# Geometric birefringence of a well-confined rectangular core

## Conventions

A straight waveguide runs along $z$. Its core, of refractive index $n_1$, fills $|x|<w/2$, $|y|<h/2$. A uniform cladding of index $n_2<n_1$ fills the rest of space. Both media are lossless, non-magnetic, isotropic and free of stress, so each is described by one scalar index. Fields vary as $\exp[i(\beta z-\omega t)]$. The vacuum wavelength is $\lambda$, the vacuum wavenumber is $k=2\pi/\lambda$, and the effective index of a mode is $\beta/k$.

The label TE denotes the fundamental mode whose dominant electric field lies along the width ($x$). The label TM denotes the fundamental mode whose dominant electric field lies along the height ($y$). The birefringence is

$$B=n_{\rm TE}-n_{\rm TM}.$$

We use the abbreviations

$$N=\sqrt{n_1^2-n_2^2},\qquad g=kN,\qquad \rho=\frac{n_2^2}{n_1^2},\qquad 1-\rho=\frac{N^2}{n_1^2}. \tag{1}$$

A core dimension $d$ is called well confining, or far from cutoff, when $gd\gg1$. Order symbols refer to the limit of large $gd$ at fixed indices and, for the rectangle, at fixed ratio $w/h$.

## Problem 1. The two polarisations of a slab

A slab of index $n_1$ fills $|u|<d/2$ between half-spaces of index $n_2$. The axes $(u,v,z)$ are right-handed, and the fields do not depend on $v$. In the s polarisation the electric field lies along $v$; in the p polarisation the magnetic field does. Find one equation that fixes the fundamental mode of either polarisation, and decide which has the larger effective index.

**Solution.** Let $F(u)$ be the field component along $v$. In each uniform region Maxwell's equations give

$$F''+(k^2n^2-\beta^2)F=0.$$

The even, guided solution that is continuous at the walls is

$$F=\begin{cases}\cos\kappa u, & |u|<d/2,\\ \cos(\kappa d/2)\,e^{-\gamma(|u|-d/2)}, & |u|>d/2,\end{cases}$$

with $\kappa^2=k^2n_1^2-\beta^2$ and $\gamma^2=\beta^2-k^2n_2^2$. Adding these two relations gives

$$\kappa^2+\gamma^2=g^2. \tag{2}$$

For s polarisation, $F=E_v$, and Faraday's law gives $H_z=F'/(i\omega\mu_0)$. This component is tangential to the wall, so $F'$ is continuous and $\kappa\tan(\kappa d/2)=\gamma$.

For p polarisation, $F=H_v$, and the Ampère–Maxwell law gives $E_z=iF'/(\omega\varepsilon_0n^2)$. Now $F'/n^2$ is continuous, and $\kappa\tan(\kappa d/2)=\gamma n_1^2/n_2^2$. Both cases are contained in

$$\kappa\tan\frac{\kappa d}{2}=\frac{\gamma}{\sigma},\qquad \sigma=\begin{cases}1 & \text{for s},\\ \rho & \text{for p}.\end{cases} \tag{3}$$

The fundamental mode has no node, so $0<\kappa d<\pi$. On this branch (3) reads $\kappa d/2=\pi/2-\arctan(\sigma\kappa/\gamma)$. With (2) it becomes

$$\kappa d+2\arctan\frac{\sigma\kappa}{\sqrt{g^2-\kappa^2}}=\pi. \tag{4}$$

As $\kappa$ goes from $0$ to $g$, the left side rises monotonically from $0$ to $gd+\pi$. There is therefore one root for each polarisation; we call the roots $\kappa_s(d)$ and $\kappa_p(d)$.

At fixed $\kappa$ the left side also rises with $\sigma$, so a smaller $\sigma$ requires a larger root. Since $\rho<1$, we have $\kappa_p>\kappa_s$. The relation $\beta^2=k^2n_1^2-\kappa^2$ then shows that the s mode has the larger effective index.

## Problem 2. The slab far from cutoff

Put $\epsilon=1/(gd)$. Solve (4) for small $\epsilon$, express the result through an effective thickness, and expand $\kappa^2$ through second order in $\epsilon$.

**Solution.** With $\theta=\kappa d$ we have $\kappa/g=\epsilon\theta$, and (4) becomes

$$\theta+2\arctan\frac{\sigma\epsilon\theta}{\sqrt{1-\epsilon^2\theta^2}}=\pi. \tag{5}$$

At $\epsilon=0$ the root is $\theta=\pi$. The left side is analytic near this point, and its derivative with respect to $\theta$ equals 1 there. By the implicit function theorem, $\theta$ has a power series in $\epsilon$.

For a small argument $q$, use $q/\sqrt{1-q^2}=q+q^3/2+O(q^5)$ together with the series of the arctangent:

$$\arctan\frac{\sigma q}{\sqrt{1-q^2}}=\sigma q+\left(\frac{\sigma}{2}-\frac{\sigma^3}{3}\right)q^3+O(q^5).$$

Setting $q=\epsilon\theta$ in (5) gives

$$\theta\,(1+2\sigma\epsilon)=\pi-\left(\sigma-\frac{2\sigma^3}{3}\right)\epsilon^3\theta^3+O(\epsilon^5).$$

The right side has no term of first or second order in $\epsilon$. Dividing by $d(1+2\sigma\epsilon)$ yields

$$\kappa=\frac{\pi}{d+2\sigma/g}\,\bigl[1+O(\epsilon^3)\bigr]. \tag{6}$$

The effective thickness is thus $d+2\sigma/g$. To this order the cosine of the core, continued beyond the wall, reaches zero at a distance $\sigma/g$ outside it. That distance is $1/g$ for s polarisation and $\rho/g$ for p polarisation.

Squaring (6) and using $(1+\xi)^{-2}=1-2\xi+3\xi^2+O(\xi^3)$ with $\xi=2\sigma\epsilon$ gives

$$\kappa^2=\frac{\pi^2}{d^2}\left[1-4\sigma\epsilon+12\sigma^2\epsilon^2+O(\epsilon^3)\right]. \tag{7}$$

## Problem 3. The splitting produced by one pair of walls

Define $D(d)=\kappa_p^2(d)-\kappa_s^2(d)$. Find its leading term and first correction. Deduce the difference $n_s-n_p$ between the effective indices of the slab at leading order.

**Solution.** Subtract (7) with $\sigma=1$ from (7) with $\sigma=\rho$. The term $\pi^2/d^2$ does not depend on polarisation and cancels, leaving

$$D=\frac{\pi^2}{d^2}\left[4(1-\rho)\epsilon-12(1-\rho^2)\epsilon^2+O(\epsilon^3)\right].$$

Take out the common factor $4(1-\rho)\epsilon$:

$$D(d)=\frac{4\pi^2(1-\rho)}{g\,d^3}\left[1-\frac{3(1+\rho)}{gd}+O(\epsilon^2)\right]. \tag{8}$$

Two of the three powers of $1/d$ come from the squared transverse wavenumber. The third comes from the fractional difference between the two effective thicknesses.

The effective indices obey $n_s^2-n_p^2=D/k^2$, so

$$n_s-n_p=\frac{D}{k^2(n_s+n_p)}.$$

Because $\kappa<\pi/d$, either effective index $n_{\rm eff}$ satisfies

$$0<n_1-n_{\rm eff}=\frac{\kappa^2}{k^2(n_1+n_{\rm eff})}<\frac{\pi^2N^2}{n_1}\,\epsilon^2.$$

Replacing $n_s+n_p$ by $2n_1$ therefore makes a relative error of order $\epsilon^2$. The leading term is $n_s-n_p\simeq C/d^3$, where (1) and $k=2\pi/\lambda$ give

$$C=\frac{4\pi^2(1-\rho)}{2k^2n_1g}=\frac{2\pi^2N}{k^3n_1^3}=\frac{\lambda^3\sqrt{n_1^2-n_2^2}}{4\pi n_1^3}. \tag{9}$$

The coefficient $C$ has the dimension of a volume.

## Problem 4. Wall conditions for the rectangle

Derive the wave equation for $E_x$ in the rectangular guide. Then adopt the following premise and find the conditions on $E_x$ at the four walls.

*Premise A.* In the wave equation for the dominant transverse electric component, the other transverse electric component is set to zero.

**Solution.** Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k^2n^2\mathbf E$ and $\nabla\cdot(n^2\mathbf E)=0$. The second relation is equivalent to $\nabla\cdot\mathbf E=-\mathbf E\cdot\nabla\ln n^2$. Inserting it into the identity for the double curl gives

$$\nabla^2\mathbf E+\nabla\left(\mathbf E\cdot\nabla\ln n^2\right)+k^2n^2\mathbf E=0.$$

The index does not depend on $z$, so the $x$ component is

$$\partial_x^2E_x+\partial_y^2E_x+\partial_x\left(E_x\,\partial_x\ln n^2+E_y\,\partial_y\ln n^2\right)+(k^2n^2-\beta^2)E_x=0.$$

For the TE mode, Premise A removes the term with $E_y$. Write $\psi=E_x$ and note that $\partial_x\psi+\psi\,\partial_x\ln n^2=n^{-2}\partial_x(n^2\psi)$. Then

$$\partial_x\left[\frac{1}{n^2}\,\partial_x(n^2\psi)\right]+\partial_y^2\psi+(k^2n^2-\beta^2)\psi=0. \tag{10}$$

Treat each wall as the limit of a thin layer in which the index changes smoothly. The last term of (10) stays bounded in this limit, so the quantities that are differentiated across the wall cannot jump.

At the side walls, $x=\pm w/2$, these quantities are $n^2\psi$ and $n^{-2}\partial_x(n^2\psi)$. The second equals $\partial_x\psi$ in each uniform medium. Hence **$n^2\psi$ and $\partial_x\psi$ are continuous at the side walls**.

At the top and bottom walls, $y=\pm h/2$, the derivatives across the wall act on $\psi$ itself. Hence **$\psi$ and $\partial_y\psi$ are continuous at the top and bottom walls**.

## Problem 5. Reduction of the rectangle to two slabs

Add a second premise, and find the propagation constants of the TE and TM modes in terms of the slab roots. Premises A and B together define what we call the separable model.

*Premise B.* The wave equation and wall conditions are imposed in the core and in the four cladding strips that face its sides. The four corner regions, where both $|x|>w/2$ and $|y|>h/2$, are left out.

**Solution.** For the TE mode take the node-free product

$$\psi=\cos\kappa_xx\,\cos\kappa_yy$$

in the core. In the strips beside the core, continuity of $n^2\psi$ fixes both the dependence on $y$ and the amplitude:

$$\psi=\frac{1}{\rho}\cos\frac{\kappa_xw}{2}\;e^{-\gamma_x(|x|-w/2)}\cos\kappa_yy.$$

In the strips above and below the core, continuity of $\psi$ gives

$$\psi=\cos\kappa_xx\,\cos\frac{\kappa_yh}{2}\;e^{-\gamma_y(|y|-h/2)}.$$

Substituting these three forms into (10), each in its own uniform region, gives

$$\beta^2=k^2n_1^2-\kappa_x^2-\kappa_y^2=k^2n_2^2+\gamma_x^2-\kappa_y^2=k^2n_2^2-\kappa_x^2+\gamma_y^2.$$

It follows that $\kappa_x^2+\gamma_x^2=g^2$ and $\kappa_y^2+\gamma_y^2=g^2$, which is (2) for each direction separately. Continuity of the normal derivatives gives

$$\kappa_x\tan\frac{\kappa_xw}{2}=\frac{\gamma_x}{\rho},\qquad \kappa_y\tan\frac{\kappa_yh}{2}=\gamma_y.$$

The first is (3) for a p-polarised slab of thickness $w$. The second is (3) for an s-polarised slab of thickness $h$. Thus $\kappa_x=\kappa_p(w)$ and $\kappa_y=\kappa_s(h)$.

For the TM mode the dominant field is $E_y$, and the roles of the two pairs of walls are exchanged. The two propagation constants are

$$\begin{aligned}\beta_{\rm TE}^2&=k^2n_1^2-\kappa_p^2(w)-\kappa_s^2(h),\\ \beta_{\rm TM}^2&=k^2n_1^2-\kappa_s^2(w)-\kappa_p^2(h).\end{aligned} \tag{11}$$

In each mode, the pair of walls normal to the dominant electric field contributes the p root.

## Problem 6. The geometric birefringence

(a) Express $B$ through the function $D$.

(b) Find the leading term of $B$ when both dimensions are well confining.

(c) Find the first relative correction, and bound it in terms of the smaller dimension.

(d) Give a closed form that keeps the effective thicknesses unexpanded.

**Solution.** (a) Subtracting the two lines of (11) gives $\beta_{\rm TE}^2-\beta_{\rm TM}^2=D(h)-D(w)$. The left side equals $k^2(n_{\rm TE}+n_{\rm TM})B$, so within the separable model

$$B=\frac{D(h)-D(w)}{k^2\,(n_{\rm TE}+n_{\rm TM})}. \tag{12}$$

The two pairs of walls enter with opposite signs.

(b) Let $a$ be the smaller of $w$ and $h$, and from here on put $\epsilon=1/(ga)$. Each transverse wavenumber is below $\pi/a$. By (11), either effective index therefore satisfies

$$0<n_1-n_{\rm eff}=\frac{\kappa_x^2+\kappa_y^2}{k^2(n_1+n_{\rm eff})}<\frac{2\pi^2N^2}{n_1}\,\epsilon^2.$$

The denominator of (12) is thus $2k^2n_1[1+O(\epsilon^2)]$. Inserting (8) and using (9) gives

$$B=C\left[\frac{1}{h^3}-\frac{1}{w^3}-\frac{3(1+\rho)}{g}\left(\frac{1}{h^4}-\frac{1}{w^4}\right)+O\!\left(\frac{\epsilon^2}{a^3}\right)\right]. \tag{13}$$

The leading term is the required result:

$$\boxed{\,n_{\rm TE}-n_{\rm TM}\simeq B_0=\frac{\lambda^3\sqrt{n_1^2-n_2^2}}{4\pi n_1^3}\left(\frac{1}{h^3}-\frac{1}{w^3}\right)} \tag{14}$$

Its premises are isotropic, stress-free media, a uniform cladding, the separable model, and $gw\gg1$ together with $gh\gg1$.

(c) For $w\ne h$, write (13) as $B=B_0[1-\delta+O(\epsilon^2)]$, with

$$\delta=\frac{3(1+\rho)}{g}\;\frac{h^{-4}-w^{-4}}{h^{-3}-w^{-3}}. \tag{15}$$

Let $t<1$ be the ratio of the smaller dimension to the larger. Then

$$\delta=3(1+\rho)\,\epsilon\,\frac{1-t^4}{1-t^3}=3(1+\rho)\,\epsilon\left(1+\frac{t^3}{1+t+t^2}\right).$$

Since $t^3$ is smaller than each of $1$, $t$ and $t^2$, the last fraction lies between $0$ and $1/3$. Hence

$$3(1+\rho)\,\epsilon<\delta<4(1+\rho)\,\epsilon. \tag{16}$$

The first correction reduces the magnitude of the birefringence. It is small compared with the leading term when $ga\gg4(1+\rho)$.

(d) Insert (6) directly into (12), again with the denominator $2k^2n_1$:

$$B_e=\frac{\pi^2}{2k^2n_1}\,[f(h)-f(w)],\qquad f(d)=\frac{1}{(d+2\rho/g)^2}-\frac{1}{(d+2/g)^2}. \tag{17}$$

The error of (6) changes each $\kappa^2$ by a term of order $\epsilon^3/a^2$, while $D(h)-D(w)$ is of order $\epsilon/a^2$ for $w\ne h$. Thus $B_e$ differs from (12) by a relative amount of order $\epsilon^2$, and its expansion contains both $B_0$ and the correction $\delta$.

## Problem 7. Symmetry, scaling and phase

(a) Show that a square core has $B=0$, without using the separable model.

(b) Find the sign of $B_0$, its limit for a wide core, its scaling with size, and its form for a nearly square core.

(c) Find the length over which the two modes slip by one full cycle.

(d) Find the first-order change of $B_e$ under small changes of width and height.

**Solution.** (a) Rotate the guide by a right angle about $z$. Because the media are isotropic and the cladding is uniform, a core of width $w$ and height $h$ becomes one of width $h$ and height $w$ in the same surroundings. The rotation carries a solution of Maxwell's equations into another solution with the same $\beta$, and it turns a field along $x$ into a field along $y$. Therefore $n_{\rm TE}(w,h)=n_{\rm TM}(h,w)$, and

$$B(w,h)=-B(h,w).$$

For $w=h$ this requires $B=0$. Equations (12), (14) and (17) all have this antisymmetry.

(b) Write (14) as

$$B_0=\frac{C}{h^3}\left[1-\left(\frac{h}{w}\right)^3\right].$$

Since $C>0$, the sign of $B_0$ is that of $w-h$. Far from cutoff, the mode polarised along the longer side has the larger effective index. For $w\to\infty$ the bracket tends to 1, and the slab result $C/h^3$ of Problem 3 is recovered.

If both dimensions are multiplied by a factor $m$ at fixed wavelength and indices, $B_0$ becomes $B_0/m^3$ and $\delta$ becomes $\delta/m$.

For $w=h+\Delta$ with $|\Delta|\ll h$, the bracket is $3\Delta/h$ to first order, so $B_0\simeq3C\Delta/h^4$. The birefringence passes linearly through zero at the square shape.

(c) Over a distance $z$ the two modes acquire the phase difference $(\beta_{\rm TE}-\beta_{\rm TM})z=kBz$. Its magnitude reaches $2\pi$ at the beat length

$$L_B=\frac{\lambda}{|B|}. \tag{18}$$

(d) Differentiating (17) gives

$$\Delta B_e=S(w)\,\Delta w-S(h)\,\Delta h,\qquad S(d)=\frac{\pi^2}{k^2n_1}\left[\frac{1}{(d+2\rho/g)^3}-\frac{1}{(d+2/g)^3}\right]. \tag{19}$$

Because $\rho<1$, the function $S$ is positive. Widening the core raises $B_e$, and making it taller lowers $B_e$.

## Problem 8. A tantalum pentoxide core in silica

A tantalum pentoxide core of width $w$ = 4 µm and height $h$ = 3 µm is embedded in silica and carries light of vacuum wavelength 1550 nm. Represent it by a stress-free, isotropic model with an assumed core index $n_1$ = 2.1 and an assumed cladding index $n_2$ = 1.45. All results below belong to this model.

(a) Evaluate the confinement parameters, the birefringence (14) and its first correction.

(b) Solve (4) numerically, evaluate (12), and compare the three approximations with it.

(c) Check the approach to (14) by enlarging both dimensions by factors of 10 and 100.

(d) Find the effect of an error of 50 nm in either dimension, and the beat length of the guide.

**Solution.** (a) From (1), $N$ = 1.519, $\rho$ = 0.4768 and $g$ = 6.158 µm⁻¹. The confinement parameters are $gw$ = 24.6 and $gh$ = 18.5, so the expansion parameter is $\epsilon$ = 0.0541.

Equation (9) gives $C$ = 0.04861 µm³, and the geometric factor is $h^{-3}-w^{-3}$ = 0.02141 µm⁻³. Their product is

$B_0$ = 0.00104.

It is positive, as the core is wider than it is high. The side walls reduce it to the fraction 0.578 of the leading-order value for a slab of the same height.

Equation (15) gives $\delta$ = 0.284, between the bounds 0.240 and 0.320 of (16). The corrected value is $B_0(1-\delta)$ = 7.46 × 10⁻⁴.

(b) The four roots of (4) are listed beside the estimates from (6).

| Slab | Effective thickness (µm) | Estimate of $\kappa$ (µm⁻¹) | Root $\kappa$ (µm⁻¹) |
|---|---|---|---|
| $w$, s | 4.325 | 0.7264 | 0.7263 |
| $w$, p | 4.155 | 0.7561 | 0.7559 |
| $h$, s | 3.325 | 0.9449 | 0.9445 |
| $h$, p | 3.155 | 0.9958 | 0.9952 |

With these roots, (11) gives $n_{\rm TE}$ = 2.07869 and $n_{\rm TM}$ = 2.07789. Both lie between $n_2$ and $n_1$, as guided modes require. The splittings are $D(h)$ = 0.09838 µm⁻² and $D(w)$ = 0.04396 µm⁻², and (12) gives

$B$ = 7.97 × 10⁻⁴.

The leading term $B_0$ lies 31 % above this value, and the corrected value $B_0(1-\delta)$ lies 6.4 % below it. The closed form (17) gives $B_e$ = 7.93 × 10⁻⁴, which differs from it by 0.5 % and is the closest of the three for this core.

A change of sign at the square shape, $w=h$, is common to (12) and its three approximations, which are plotted against the width at fixed $h$ = 3 µm, $\lambda$ = 1550 nm, $n_1$ = 2.1 and $n_2$ = 1.45. As the core widens the curves level off, with $B_0$ approaching the slab value $C/h^3$ = 0.0018. On both sides of the square shape $B_0$ overestimates the magnitude of (12) and $B_0(1-\delta)$ underestimates it, while $B_e$ follows it closely.

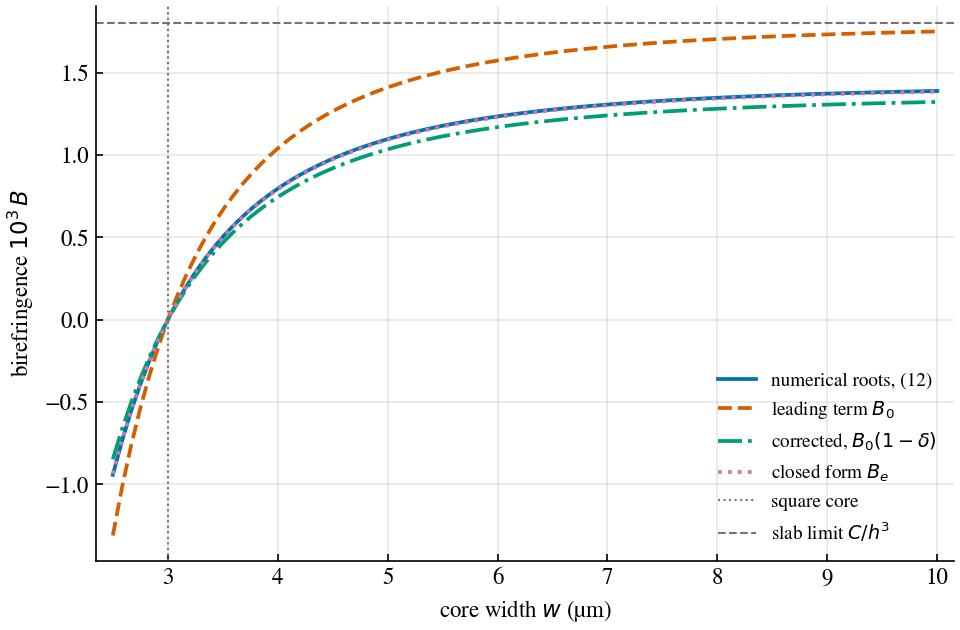

(c) For each enlarged core, solve (4) again and evaluate (12). In the table, $B_0$ and $\delta$ are those of the enlarged core.

| Factor $m$ | $B$ from (12) | $B/B_0$ | $1-\delta$ |
|---|---|---|---|
| 1 | 7.97 × 10⁻⁴ | 0.7655 | 0.7164 |
| 10 | 1.01 × 10⁻⁶ | 0.9722 | 0.9716 |
| 100 | 1.04 × 10⁻⁹ | 0.9972 | 0.9972 |

The ratio $B/B_0$ approaches 1, and its distance from 1 approaches $\delta$, in agreement with (13).

(d) Return to the original core. By (19), an increase of 50 nm in the width raises $B_e$ by 2.3 × 10⁻⁵, and the same increase in the height lowers it by 6.6 × 10⁻⁵. The birefringence is 2.9 times as sensitive to the height as to the width.

For the model of the 4 µm by 3 µm core at 1550 nm, the leading-order formula (14) gives $n_{\rm TE}-n_{\rm TM}$ ≈ 0.0010 and, by (18), a beat length of 1.5 mm. The separable model with the numerical slab roots gives $n_{\rm TE}-n_{\rm TM}$ = 8.0 × 10⁻⁴ and a beat length of 1.9 mm.